# The bounce algorithm on a Heisenberg chain: stationarity, limits and scaling

## 1. Chain, path and move

Take a ring of $N$ spins $1/2$, with $N$ even and at least 4, and measure spin in units of $\hbar$:

$$H=J\sum_i \mathbf S_i\cdot\mathbf S_{i+1}=J\left(\frac N4-K\right),\qquad J>0 .$$

Each bond contributes the singlet projector $\frac14-\mathbf S_i\cdot\mathbf S_{i+1}$ to $K$, so $K$ has no negative eigenvalue. Use configurations $x$ of up and down spins with zero total $S^z$, and rotate every second spin by $\pi$ about $z$. Then $K$ has the diagonal element $n(x)/2$, where $n(x)$ counts antiparallel bonds, and an element $1/2$ for each exchange across such a bond. Exchanges connect all configurations. By the Perron–Frobenius theorem, the largest eigenvalue $\kappa$ is nondegenerate and has a positive eigenvector $\phi$, the ground state.

One link of a path is the projector step

$$G=1+\varepsilon K,\qquad \varepsilon=\tau J,$$

where $\tau>0$ is an imaginary-time step divided by $\hbar$. The matrix $G$ is symmetric and nonnegative, with row sums $b(x)=1+\varepsilon n(x)$. With a constant trial function at both ends, a path $\Gamma=(x_0,\dots,x_P)$ of $P\ge2$ links has the probability

$$\Pi(\Gamma)=\frac1Z\prod_{i=1}^{P}G(x_{i-1},x_i),\qquad Z=\sum_{x,y}G^P(x,y).$$

A move in direction $d=+$ draws $y$ with probability $G(x_P,y)/b(x_P)$ and proposes $(x_1,\dots,x_P,y)$. A move with $d=-$ draws $y$ from $x_0$ in the same way and proposes $(y,x_0,\dots,x_{P-1})$. The acceptance probabilities are

$$A_+=\min\left[1,\frac{b(x_P)}{b(x_1)}\right],\qquad A_-=\min\left[1,\frac{b(x_0)}{b(x_{P-1})}\right].$$

One attempt counts as one step. The **random rule** draws $d$ afresh at each step, with equal probabilities. The **bounce rule** keeps $d$ after an acceptance and reverses it after a rejection.

## 2. Stationarity without detailed balance

> **Predict.** Under the bounce rule, the state $(\Gamma,d)$ is reached by an accepted move or by a reversal. What do the two inflows add up to?

Let $W_d(\Gamma\to\Gamma')$ be the probability of proposing and accepting $\Gamma'$. For $\Gamma'=(x_1,\dots,x_P,y)$, the definitions give

$$\Pi(\Gamma)W_+(\Gamma\to\Gamma')=\frac{G(x_0,x_1)\cdots G(x_P,y)}{Z\max[b(x_1),b(x_P)]}=\Pi(\Gamma')W_-(\Gamma'\to\Gamma).\tag{1}$$

Averaging over directions shows that the random rule obeys detailed balance.

For the bounce rule, give each state $(\Gamma,d)$ the probability $\Pi(\Gamma)/2$. By (1), accepted moves bring into it

$$\frac12\sum_{\Gamma'}\Pi(\Gamma')W_d(\Gamma'\to\Gamma)=\frac12\Pi(\Gamma)A_{-d}(\Gamma).$$

Rejections from $(\Gamma,-d)$ bring $\frac12\Pi(\Gamma)[1-A_{-d}(\Gamma)]$. The sum is $\Pi(\Gamma)/2$, so **this distribution is stationary**. The proof needs no premise about correlations between rejections.

Detailed balance fails in the enlarged space. With $d=+$, the path $(x,\dots,x)$ can become $(x,\dots,x,y)$ with $y\ne x$. The next forward move leaves $y$ in the path, so the return probability in one step is zero.

## 3. Dimensions and the scaling variable

> **Predict.** Does doubling $J$ and halving $\tau$ change any step count?

It does not. The energy $J$ and the inverse energy $\tau$ enter the moves through their product, so every mean step count is a function of the pure numbers $N$, $P$ and $\varepsilon$.

For all displacements and renewal times below, adopt the **independent-rejection model**: each step is rejected with a fixed probability $r$, where $0<r<1$, independently of the direction and of other steps. Write $q=1-r$. The mean number of accepted moves between reversals is

$$\sum_{k\ge0}k\,q^k r=\frac qr .$$

The model thus has two lengths, both counted in links: the path length $P$ and the run length $q/r$. Their ratio is $rP/q$, which approaches $rP$ at small $r$.

## 4. Short and long runs

Let $a_t=1$ for an acceptance and $a_t=0$ for a rejection at step $t$. The path shifts by $s_t=d_ta_t$, and $X_t$ is the sum of the first $t$ shifts. Define the diffusion constant by $2D=\lim_{t\to\infty}\langle X_t^2\rangle/t$.

Under the random rule, different shifts are uncorrelated and $\langle s_t^2\rangle=q$. Hence $2D_{\rm rand}=1-r$.

> **Predict.** Under the bounce rule, by what factor does the memory of the direction change in one step?

Since $d_{t+1}=d_t(2a_t-1)$, the factor is $\langle 2a_t-1\rangle=1-2r$. Two shifts $k\ge1$ steps apart contribute when both are accepted, and $k-1$ steps lie between them:

$$\langle s_ts_{t+k}\rangle=q^2(1-2r)^{k-1}.$$

Summing over all pairs gives

$$\langle X_t^2\rangle=qt+2q^2\sum_{k=1}^{t-1}(t-k)(1-2r)^{k-1}=\frac qr\,t-\frac{q^2}{2r^2}\left[1-(1-2r)^t\right].\tag{2}$$

**Short runs, $rt\ll1$.** Expanding the power through third order in $r$ gives ballistic motion and its first correction:

$$\langle X_t^2\rangle=t^2\left[1-\frac{r(2t^2+1)}{3t}+O(r^2t^2)\right].$$

**Long runs.** Once $|1-2r|^t\ll1$, equation (2) becomes $(q/r)[t-q/(2r)]$, which is diffusion with a delay of $q/(2r)$ steps. Therefore

$$2D_{\rm bounce}=\frac{1-r}{r},\qquad \frac{D_{\rm bounce}}{D_{\rm rand}}=\frac1r .$$

The leading terms $t^2$ and $qt/r$ cross at $t=q/r$, the run length. The gain $1/r$ diverges as $r\to0$ and falls to $1+q+O(q^2)$ as $r\to1$.

## 5. Renewal of the path

Call the path renewed when all its initial links have been deleted. Forward moves have removed $\max X$ of them from one end, and backward moves have removed $-\min X$ from the other. Renewal therefore occurs when the span $w=\max X-\min X$ reaches $P$.

> **Predict.** The diffusive estimate $P^2/(2D_{\rm bounce})$ tends to zero as $r\to0$. Can the renewal time do so?

It cannot, because a step deletes at most one link. To find the mean time, label the visited positions $j=0,\dots,w$. Each time the span has just grown, the walker stands at an edge of this interval, and the span grows again when the walker leaves it.

**Random rule.** The mean exit time $\theta_j$ obeys

$$\frac q2(\theta_{j+1}-2\theta_j+\theta_{j-1})=-1,\qquad \theta_{-1}=\theta_{w+1}=0 .$$

The solution is $\theta_j=(j+1)(w+1-j)/q$, which equals $(w+1)/q$ at either edge. Summing over $w=0,\dots,P-1$ gives

$$T_{\rm rand}=\frac{P(P+1)}{2q}.\tag{3}$$

**Bounce rule.** Let $u_j$ and $v_j$ be the mean exit times for $d=+$ and $d=-$:

$$u_j=1+qu_{j+1}+rv_j,\qquad v_j=1+qv_{j-1}+ru_j,\qquad u_{w+1}=v_{-1}=0 .$$

Adding the equations shows that $u_j-v_{j-1}$ falls by $2/q$ per unit of $j$, from $u_0$ at $j=0$ to $-v_w$ at $j=w+1$. Mirror symmetry gives $u_0=v_w$, so $v_w=(w+1)/q$. The walker arrives at an edge pointing outward and therefore needs $u_w=1+r(w+1)/q$ steps on average. The sum over $w$ is

$$T_{\rm bounce}=P+rT_{\rm rand}=P(1+z),\qquad z=\frac{r(P+1)}{2(1-r)}.\tag{4}$$

The speed-up is

$$S=\frac{T_{\rm rand}}{T_{\rm bounce}}=\frac1r\,\frac{z}{1+z}=\frac{P+1}{2+r(P-1)}.\tag{5}$$

Expanding in $z$ or in $1/z$ gives the two regimes.

| Regime | $T_{\rm bounce}$ | $S$ |
|---|---|---|
| Ballistic, $z\ll1$ | $P(1+z)$ | $\frac{P+1}{2q}(1-z+\dots)$ |
| Diffusive, $z\gg1$ | $\frac{rP(P+1)}{2q}(1+1/z)$ | $\frac1r(1-1/z+\dots)$ |

For $rP\ll1$, a long path renews in about $P$ steps instead of about $P^2/2$. The crossover $z=1$ lies at $r=2/(P+3)$. Beyond it the quadratic law returns, with its coefficient reduced by the factor $r$.

## 6. The rejection probability of the chain

> **Predict.** Can a smaller $\tau$ bring the chain into the regime $rP\ll1$ while the amount of projection stays fixed?

Set $r$ equal to the stationary mean of $1-A_d$, which is the same for both directions. The pair $(x_1,x_P)$ has the probability $b(x_1)G^{P-1}(x_1,x_P)/Z$. Multiplying by $1-A_+$ and symmetrizing gives

$$r=\frac{\varepsilon}{2Z}\sum_{x,y}|n(x)-n(y)|\,G^{P-1}(x,y).\tag{6}$$

Relative to the ground state, each link multiplies a mode of excitation energy $E$ by

$$\frac{1+\varepsilon(\kappa-E/J)}{1+\varepsilon\kappa}=1-\tau_*E,\qquad \tau_*=\frac{\tau}{1+\kappa\varepsilon}.$$

Define the projection length $\beta=P\tau_*$, so that $P$ links damp the mode by at least the factor $e^{-\beta E}$. Since $n$ is invariant under translations and reflections of the ring, the modes that enter (6) share these symmetries. Let $\Delta$ be their lowest excitation energy.

Now take the **long-path limit**, $(1-\tau_*\Delta)^{P-1}\ll1$, and keep the ground-state term of each power of $G$. The two ends become independent, and (6) reduces to

$$r=\frac{\mu\varepsilon}{1+\kappa\varepsilon}=\mu J\tau_*,\qquad \mu=\frac12\langle|n-n'|\rangle .\tag{7}$$

Here $n$ and $n'$ are drawn independently from $p(x)=\phi(x)/\sum_y\phi(y)$. Summing $K\phi=\kappa\phi$ over configurations shows that $\kappa=\langle n\rangle$ in the same distribution.

**Small and large steps.** The limits of (7) are

$$r=\mu\varepsilon(1-\kappa\varepsilon+\dots)\quad(\kappa\varepsilon\ll1),\qquad r=\frac\mu\kappa\left(1-\frac1{\kappa\varepsilon}+\dots\right)\quad(\kappa\varepsilon\gg1).$$

Their leading terms cross at $\varepsilon=1/\kappa$. The effective step $\tau_*$ saturates at $1/(\kappa J)$, so a given $\beta$ requires $P>\kappa J\beta$.

**Fixed projection.** The answer to the question is no, because

$$\rho\equiv rP=\mu J\beta$$

does not contain the step. Inserting $r=\rho/P$ in (4) and expanding at large $P$ gives

$$T_{\rm bounce}=P\left(1+\frac\rho2\right)+\frac{\rho(1+\rho)}2+O(1/P).$$

At fixed $\beta$, the bounce rule thus needs a number of steps proportional to $1/\tau_*$ at leading order, against $1/\tau_*^2$ for the random rule. For large $P$, the crossover $z=1$ lies at

$$\beta_\times=\frac{2}{\mu J},$$

provided that the long-path limit holds there, $e^{-\beta_\times\Delta}\ll1$.

Since $\rho=(\mu J/\Delta)\,\beta\Delta$, ballistic renewal together with strong projection, $\beta\Delta\gg1$, requires $\mu J\ll\Delta$.

**Large rings.** Assume that $n$ is Gaussian under $p$, with variance $cN$ and constant $c$. Then $n-n'$ has variance $2cN$, and $\mu=\sqrt{cN/\pi}$. The diagonal element of $K$ in an alternating configuration gives the variational bound $\kappa\ge N/2$. With the long-path limit taken at each $N$, equation (7) gives

$$r<\frac\mu\kappa\le2\sqrt{\frac{c}{\pi N}} .$$

Under these premises, rejections become rare as $N$ grows.

## 7. Numbers for a model ring

Take $N=6$ and an assumed coupling $J$ = 200 meV. The configurations fall into three symmetry classes, with $n=2,4,6$ and with 6, 12 and 2 members. Every exchange from $n=2$ or $n=6$ leads to $n=4$. From $n=4$, one exchange leads to $n=2$, two stay in the class, and one leads to $n=6$. On amplitudes that are constant within each class, $K$ acts as

$$\begin{pmatrix}1&1&0\\ 1/2&3&1/2\\ 0&3&3\end{pmatrix},$$

with eigenvalues $2$ and $(5\pm\sqrt{13})/2$. Thus $\kappa$ = 4.30 and $\Delta=(\kappa-2)J$ = 461 meV.

The ground-state amplitudes are proportional to $1/(\kappa-1)$, $1$ and $3/(\kappa-3)$. Weighting them by the class sizes gives $p_2$ = 0.0986, $p_4$ = 0.651 and $p_6$ = 0.250. It follows that $\mu=2p_4(p_2+p_6)+4p_2p_6$ = 0.553.

The step crossover lies at $\varepsilon$ = 0.232, and $r$ saturates at 0.128. The projection crossover is $\beta_\times$ = 18.1 eV⁻¹.

The table uses (7) for $r$ and the independent-rejection results (3) to (5) for the step counts. Its first three rows share one value of $\tau_*$. The excited-mode factor $(1-\tau_*\Delta)^{P-1}$ is largest in the first row, where it equals 0.0097.

> **Predict.** The second and fourth rows have the same $\beta$. Which has the larger speed-up, and which renews in fewer steps?

| $\beta$ (eV⁻¹) | $P$ | $\varepsilon$ | $r$ | $z$ | $T_{\rm rand}$ | $T_{\rm bounce}$ | $S$ |
|---|---|---|---|---|---|---|---|
| 10 | 200 | 0.0104 | 0.00553 | 0.559 | 2.02 × 10⁴ | 312 | 64.8 |
| 50 | 1000 | 0.0104 | 0.00553 | 2.78 | 5.03 × 10⁵ | 3780 | 133 |
| 500 | 10000 | 0.0104 | 0.00553 | 27.8 | 5.03 × 10⁷ | 2.88 × 10⁵ | 175 |
| 50 | 50 | 1.43 | 0.111 | 3.17 | 1430 | 208 | 6.88 |

The first row lies on the ballistic side of the crossover, and the others lie on the diffusive side. Along the first three rows, $S$ rises toward its ceiling $1/r$ = 181, and the third row reaches the fraction 0.965 of it.

How long can a path be before the bounce rule loses its linear renewal law? The plot shows (3) and (4) against $P$, with $r$ held at the value 0.00553 of the first three rows, even for paths too short for (7) to apply. The bounce time follows $P$ for short paths, bends at the crossover $z=1$ near $P$ = 359, and then approaches $rT_{\rm rand}$, parallel to the quadratic curve of the random rule.

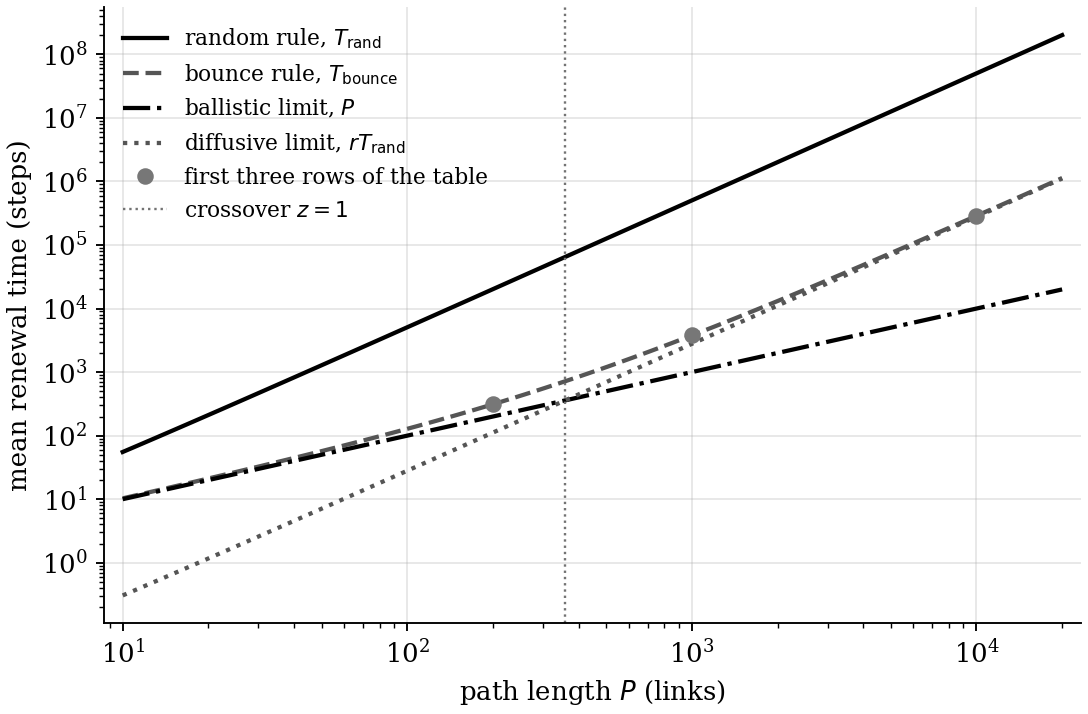

The second row has a larger speed-up than the fourth, by a factor of 19.4. The fourth reaches the same projection with fewer links, however, and its bounce renewal time is shorter by a factor of 18.1.